**Question:** I have a calculated absorption curve for an amorphous semiconductor. On a log plot, one stretch below the gap looks perfectly straight. Can I take the Urbach energy from that stretch and call it the width of the band tails?

**Reply:** Many people do, but a straight stretch only tells you that the slope is steady. It doesn't tell you that the slope is set by the tail width alone.

Here is a model where the answer is known in advance: both bands have exponential tails of the same width $w$, marked by the dotted line. The local Urbach energy $E_U$ comes from the slope, $1/E_U = d\ln(\text{absorption})/dh$, where $h$ is the photon energy and $D$ is how far it lies below the gap $G$.

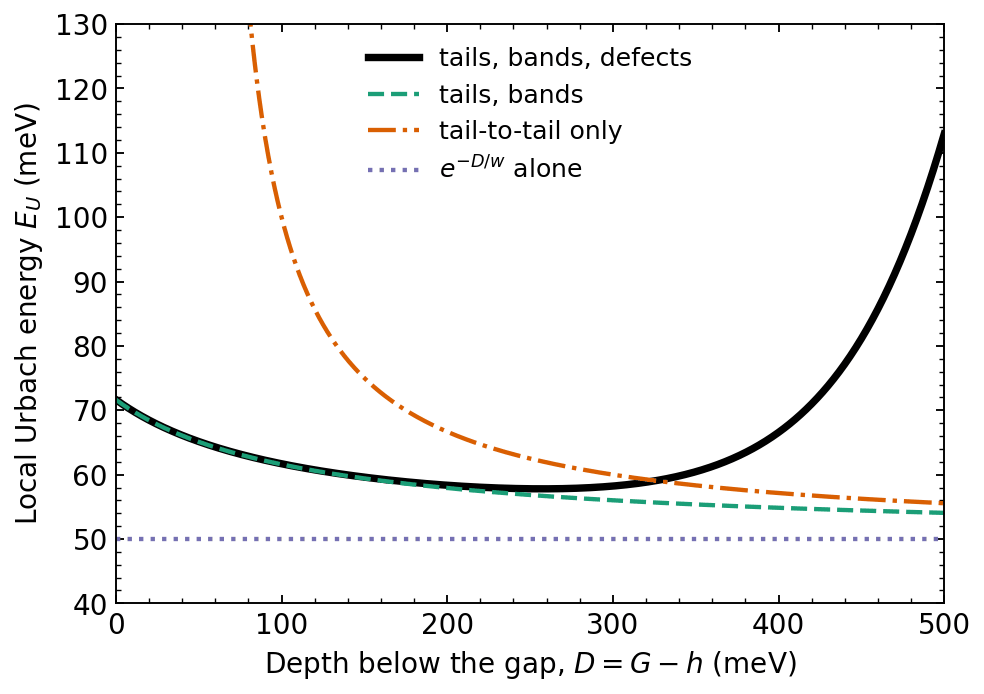

Find the lowest point of the black curve. Go 50 meV to either side and the curve rises by less than 1 meV, so your log plot would look straight over that whole window. Now put the height of the minimum into $e^{100\,\text{meV}/E_U}$: the absorption changes by a factor of about 5.6 across the window. The tail width alone would give $e^{100/50} \approx 7.4$. The line is straight, but its slope is wrong for $w$.

Two effects make it so:

- **Right of the minimum, defects take over.** Their absorption is nearly flat in energy, while the tail absorption keeps dropping as you go deeper. The total therefore falls more slowly, and $E_U$ climbs.
- **Left of it, the count of level pairs matters.** Tail-to-tail pairs fill an energy interval of length $D$. Raising the photon energy shortens that interval, which holds back the growth of the absorption and raises $E_U$. Band-to-tail pairs act like a fixed extra length, $3.3w$, and soften the effect. It fades with depth, so the curve descends.

The flat part is where the two trends cancel in *slope*. Their contributions to the *height* both remain, and both are positive.

You can see how much each one costs. At the depth of the minimum, drop from black to dashed teal, where the defects are removed: about 1 meV. Then drop from teal to dotted: nearly 7 meV. So subtracting the defect background, though worth doing, recovers only a small part of the error there. Its real benefit is that it lets you read deeper, where teal moves closer to $w$. Even at the right edge it is still about 4 meV too high.

**What to do:** for a curve from this model, treat the minimum as an upper limit on $w$. For a better number, subtract the defects and fit the remainder with a constant times $(D+3.3w)\,e^{-D/w}$.

Don't carry the 7 meV over to a real film, though. It depends on the two tails being equally wide. In hydrogenated amorphous silicon the conduction tail is roughly half as wide as the valence tail, and this part of the excess nearly vanishes at such depths. There, the defect background is the correction to worry about first.